# Fermi-surface area sum rule for the $\rho\lambda$ descriptor

## Statement

Let a metal have a spin-degenerate Fermi surface of total area $S_F$ in reciprocal space, and let every electron on it have the same mean free path $\lambda$, directed along its velocity. If $\rho_1,\rho_2,\rho_3$ are the principal resistivities, then

$$
\boxed{\;\sum_{i=1}^{3}\frac{1}{\rho_i\lambda}=\frac{e^2S_F}{4\pi^3\hbar}\;}
$$

The speeds on the Fermi surface do not enter. The shape of the surface decides how the sum is shared among the axes, and its area fixes the total.

For a uniaxial conductor with in-plane resistivity $\rho_a$ and c-axis resistivity $\rho_c$, the rule reads

$$
\frac{2}{\rho_a\lambda}+\frac{1}{\rho_c\lambda}=\frac{e^2S_F}{4\pi^3\hbar}.
$$

## Conventions and premises

SI units are used, and $e>0$, so an electron has charge $-e$. Wavevectors include the factor $2\pi$: a plane wave is $e^{i\mathbf k\cdot\mathbf r}$. The area $S_F$ is summed over all sheets in one Brillouin zone. Each doubly degenerate sheet is counted once, and spin enters as a separate factor 2. Faces of the zone are not part of the Fermi surface.

1. The electrons obey the semiclassical Boltzmann equation in a uniform, steady and weak electric field $\boldsymbol{\mathcal E}$, without a magnetic field. The response is taken to first order in the field.
2. Collisions are described by a relaxation time $\tau(\mathbf k)>0$.
3. The temperature tends to zero, so that conduction is evaluated at the Fermi energy $E_F$.
4. The Fermi surface is piecewise smooth, and the velocity $\mathbf v=\nabla_{\mathbf k}E/\hbar$ is nonzero on it.
5. The vector mean free path is $\boldsymbol\Lambda=\mathbf v\tau$, and its length $|\mathbf v|\tau=\lambda$ is the same at all points of the Fermi surface.
6. The conductivity tensor is positive definite, so that all three principal resistivities are finite.

## Proof

### Step 1: response of the distribution

Write the occupation as $f=f_0(E)+\delta f$, where $f_0$ is the Fermi function. The force $-e\boldsymbol{\mathcal E}$ changes the wavevector at the rate $\dot{\mathbf k}=-e\boldsymbol{\mathcal E}/\hbar$. In a uniform steady state, to first order in the field,

$$
-\frac{e}{\hbar}\boldsymbol{\mathcal E}\cdot\nabla_{\mathbf k}f_0=-\frac{\delta f}{\tau}.
$$

The chain rule gives $\nabla_{\mathbf k}f_0=\hbar\mathbf v f_0'(E)$. Hence

$$
\delta f=e\tau\,(\boldsymbol{\mathcal E}\cdot\mathbf v)\,f_0'(E).
$$

### Step 2: conductivity tensor

The density of states in reciprocal space, per unit volume of the crystal and with both spins, is $2/(2\pi)^3$. The current density is therefore

$$
\mathbf j=-\frac{2e}{(2\pi)^3}\int \mathbf v\,(f_0+\delta f)\,d^3k .
$$

The equilibrium part vanishes. If $G'(E)=f_0(E)$, then $\mathbf v f_0=\nabla_{\mathbf k}G(E(\mathbf k))/\hbar$, and the gradient of a periodic function integrates to zero over a Brillouin zone. A sum over bands is understood. Inserting $\delta f$ and comparing with $j_i=\sum_j\sigma_{ij}\mathcal E_j$ gives

$$
\sigma_{ij}=\frac{e^2}{4\pi^3}\int \tau\,v_iv_j\,\bigl(-f_0'(E)\bigr)\,d^3k .
$$

### Step 3: reduction to the Fermi surface

Between the surfaces of energy $E$ and $E+dE$ the perpendicular distance is $dE/|\nabla_{\mathbf k}E|=dE/(\hbar|\mathbf v|)$. The volume element is thus

$$
d^3k=\frac{dS\,dE}{\hbar|\mathbf v|}.
$$

The function $-f_0'$ has unit integral over energy, and its width is proportional to temperature. As the temperature tends to zero it selects $E=E_F$:

$$
\sigma_{ij}=\frac{e^2}{4\pi^3\hbar}\int_{S_F}\frac{\tau\,v_iv_j}{|\mathbf v|}\,dS .
$$

### Step 4: constant mean free path

Let $\mathbf n=\mathbf v/|\mathbf v|$. This is a unit normal to the Fermi surface, because $\mathbf v$ is parallel to the energy gradient. Premise 5 gives $\tau=\lambda/|\mathbf v|$, so

$$
\frac{\tau v_iv_j}{|\mathbf v|}=\lambda\frac{v_iv_j}{|\mathbf v|^2}=\lambda n_in_j .
$$

All speeds have cancelled. With the geometric tensor

$$
A_{ij}=\int_{S_F}n_in_j\,dS,
\qquad
\frac{\sigma_{ij}}{\lambda}=\frac{e^2}{4\pi^3\hbar}A_{ij}.
$$

### Step 5: trace and principal axes

Since $n_1^2+n_2^2+n_3^2=1$,

$$
\operatorname{tr}A=\int_{S_F}(n_1^2+n_2^2+n_3^2)\,dS=S_F .
$$

The tensor $\sigma$ is real and symmetric, so it has three orthogonal principal axes. Its eigenvalues $\sigma_i$ are positive by premise 6. The resistivity tensor $\sigma^{-1}$ has the same axes and the eigenvalues $\rho_i=1/\sigma_i$. The trace equals the sum of the eigenvalues, and therefore

$$
\sum_i\frac1{\rho_i\lambda}=\frac{\operatorname{tr}\sigma}{\lambda}
=\frac{e^2}{4\pi^3\hbar}\operatorname{tr}A
=\frac{e^2S_F}{4\pi^3\hbar}.
$$

This proves the rule. $\square$

### Check of the prefactor

For a spherical Fermi surface of radius $k_F$ and a parabolic band of mass $m$, $S_F=4\pi k_F^2$, and the three principal conductivities are equal. The rule gives

$$
\sigma=\frac{e^2\lambda}{12\pi^3\hbar}\,4\pi k_F^2
=\frac{e^2\lambda k_F^2}{3\pi^2\hbar}.
$$

With the electron density $n_e=k_F^3/(3\pi^2)$ and $\lambda=\hbar k_F\tau/m$, this is the Drude result $\sigma=n_ee^2\tau/m$.

## Consequences

### What independence of speed means

Take a smooth, positive and periodic function $h(\mathbf k)$ and replace a band energy by

$$
E_{\text{new}}(\mathbf k)=E_F+h(\mathbf k)\,[E(\mathbf k)-E_F].
$$

The Fermi surface is unchanged, since $h$ has no zero. On that surface the gradient, and hence the velocity, is multiplied by $h$. If $\lambda$ is held fixed, $\tau$ is divided by $h$. The tensor $A$ depends on the normals alone, so each $\rho_i\lambda$ stays the same, and so does their sum rule.

Holding a constant $\tau$ fixed instead gives, from Step 3,

$$
\operatorname{tr}\sigma=\frac{e^2\tau}{4\pi^3\hbar}\int_{S_F}|\mathbf v|\,dS,
$$

which does depend on the speeds. The independence thus belongs to the product $\rho_i\lambda$ at constant $\lambda$.

### Why the direction of the mean free path matters

Suppose that the linearised Boltzmann equation has the more general solution $\delta f=e f_0'\,\boldsymbol{\mathcal E}\cdot\boldsymbol\Lambda$, with $\boldsymbol\Lambda$ not necessarily parallel to $\mathbf v$. Steps 2 and 3 then give

$$
\operatorname{tr}\sigma=\frac{e^2}{4\pi^3\hbar}\int_{S_F}\mathbf n\cdot\boldsymbol\Lambda\,dS .
$$

If $|\boldsymbol\Lambda|=\lambda$, then $\mathbf n\cdot\boldsymbol\Lambda\le\lambda$, and the trace is at most $e^2\lambda S_F/(4\pi^3\hbar)$. Equality requires $\boldsymbol\Lambda=\lambda\mathbf n$ almost everywhere on the surface. A constant length must therefore be joined with the direction stated in premise 5.

### Why principal axes are needed

For a unit vector $\mathbf u$, the Cauchy–Schwarz inequality gives

$$
1=\bigl(\sigma^{1/2}\mathbf u\cdot\sigma^{-1/2}\mathbf u\bigr)^2
\le(\mathbf u\cdot\sigma\mathbf u)(\mathbf u\cdot\sigma^{-1}\mathbf u).
$$

Along arbitrary orthogonal axes the diagonal resistivities thus obey $1/\rho_{ii}\le\sigma_{ii}$. Their reciprocals add up to at most $\operatorname{tr}\sigma$. On principal axes each inequality becomes an equality.

### Bounds on the descriptor

Write $K=e^2S_F/(4\pi^3\hbar)$. Every term in the sum is positive, so each $\rho_i\lambda$ exceeds $1/K$. The inequality between arithmetic and harmonic means gives

$$
\frac13\sum_i\rho_i\lambda\ge\frac3K=\frac{12\pi^3\hbar}{e^2S_F},
$$

with equality when the three principal resistivities are equal. At fixed $S_F$ and $\lambda$, a lower resistivity along one axis must be paid for by a higher one along at least one other axis.

## Illustration: in-plane and c-axis conduction

### Model

The axes are those of the in-plane and c-axis conduction problem posed by V₂AlC. The conductor itself is a model with one open Fermi-surface sheet, and its numbers are not properties of V₂AlC. Its assumed band is

$$
E(\mathbf k)=\frac{\hbar^2(k_x^2+k_y^2)}{2m_b}-2t\cos(k_zd),
$$

where $z$ lies along c, $d$ is the repeat length, $m_b$ is the in-plane band mass and $t$ is the interlayer transfer energy. Define $k_0^2=2m_bE_F/\hbar^2$, $w=2t/E_F$ and $\theta=k_zd$. The Fermi surface is the warped cylinder

$$
k_r^2=k_x^2+k_y^2=k_0^2(1+w\cos\theta),\qquad -\pi\le\theta\le\pi .
$$

The assumed values are $k_0=$ 6 nm⁻¹, $d=$ 1 nm, $w=$ 0.2 and $\lambda=$ 10 nm. The sheet is assumed to lie inside the Brillouin zone in the plane.

### Area and its division

Differentiating the surface equation gives

$$
k_r\frac{dk_r}{dk_z}=-k_0g\sin\theta,\qquad g=\frac{k_0dw}{2}.
$$

For a surface of revolution, $dS=k_r\sqrt{1+(dk_r/dk_z)^2}\,d\varphi\,dk_z$. With

$$
D(\theta)=1+w\cos\theta+g^2\sin^2\theta,
$$

this becomes $dS=(k_0/d)\sqrt{D}\,d\varphi\,d\theta$. The normal has $n_z^2=g^2\sin^2\theta/D$. The rest, $(1+w\cos\theta)/D$, is shared equally between $x$ and $y$ after integration over $\varphi$. The same integration removes the off-diagonal elements of $A$. Hence

$$
S_F=\frac{2\pi k_0}{d}\int_{-\pi}^{\pi}\sqrt D\,d\theta,
\qquad
A_{xx}=A_{yy}=\frac{\pi k_0}{d}\int_{-\pi}^{\pi}\frac{1+w\cos\theta}{\sqrt D}\,d\theta .
$$

The area is $S_F=$ 256 nm⁻², and $A_{xx}=$ 109 nm⁻². The right-hand side of the sum rule is

$K=$ 5.03 × 10¹⁴ Ω⁻¹ m⁻².

The in-plane descriptor follows from $A_{xx}$:

$$
\rho_a\lambda=\frac{4\pi^3\hbar}{e^2A_{xx}},
$$

which gives $\rho_a\lambda=$ 4.67 × 10⁻¹⁵ Ω m². The sum rule then supplies the c-axis value without another surface integral:

$$
\rho_c\lambda=\left(K-\frac{2}{\rho_a\lambda}\right)^{-1},
$$

which gives $\rho_c\lambda=$ 1.34 × 10⁻¹⁴ Ω m². With the assumed $\lambda$, the model resistivities are $\rho_a=$ 4.67 × 10⁻⁷ Ω m and $\rho_c=$ 1.34 × 10⁻⁶ Ω m. Their ratio is $\rho_c/\rho_a=$ 2.87.

Stronger warping raises the c-axis term and lowers the in-plane term, while their sum $K$ grows with the area of the sheet. The terms of the sum rule are plotted against $w$ at fixed $k_0=$ 6 nm⁻¹ and $d=$ 1 nm, and the vertical line marks the assumed warping.

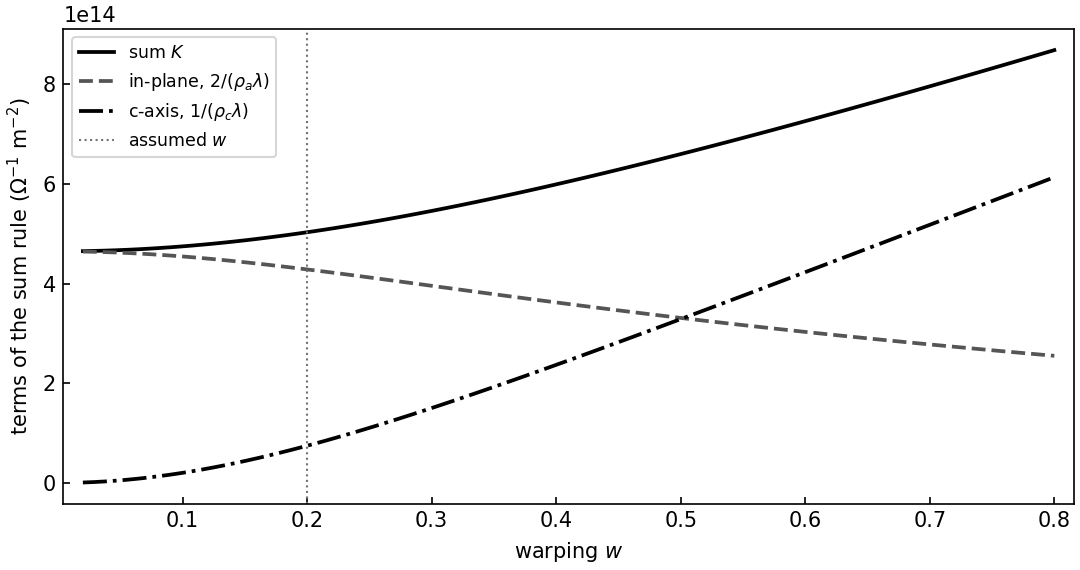

### Direct evaluation from the velocities

The Boltzmann integral can be evaluated without the area element. The velocity components are

$$
v_r=\frac{\hbar k_r}{m_b},\qquad v_z=\frac{2td}{\hbar}\sin\theta .
$$

At fixed $k_z$, the energy condition gives $\int k_r\,\delta(E-E_F)\,dk_r=m_b/\hbar^2$. With $\tau=\lambda/|\mathbf v|$ and $dk_z=d\theta/d$, Step 2 becomes

$$
\frac{\sigma_{zz}}{\lambda}=\frac{e^2m_b}{2\pi^2\hbar^2d}\int_{-\pi}^{\pi}\frac{v_z^2}{|\mathbf v|}\,d\theta,
\qquad
\frac{\sigma_{xx}}{\lambda}=\frac{e^2m_b}{4\pi^2\hbar^2d}\int_{-\pi}^{\pi}\frac{v_r^2}{|\mathbf v|}\,d\theta .
$$

Two assumed band masses are compared at the same $k_0$, $d$ and $w$. The Fermi surface is then the same, while $E_F=\hbar^2k_0^2/(2m_b)$, $t=wE_F/2$ and the speeds change.

| Quantity | $m_b/m_e=$ 1 | $m_b/m_e=$ 2 |
|---|---:|---:|
| $E_F$ (eV) | 1.37 | 0.686 |
| $\hbar k_0/m_b$ (m/s) | 6.95 × 10⁵ | 3.47 × 10⁵ |
| $\sigma_{zz}/\lambda$ (Ω⁻¹ m⁻²) | 7.46 × 10¹³ | 7.46 × 10¹³ |
| $(2\sigma_{xx}+\sigma_{zz})/\lambda$ (Ω⁻¹ m⁻²) | 5.03 × 10¹⁴ | 5.03 × 10¹⁴ |

Both sums equal $K$, and both values of $\sigma_{zz}/\lambda$ equal $1/(\rho_c\lambda)$ found from the sum rule. The change of speed leaves the descriptor unchanged along each axis.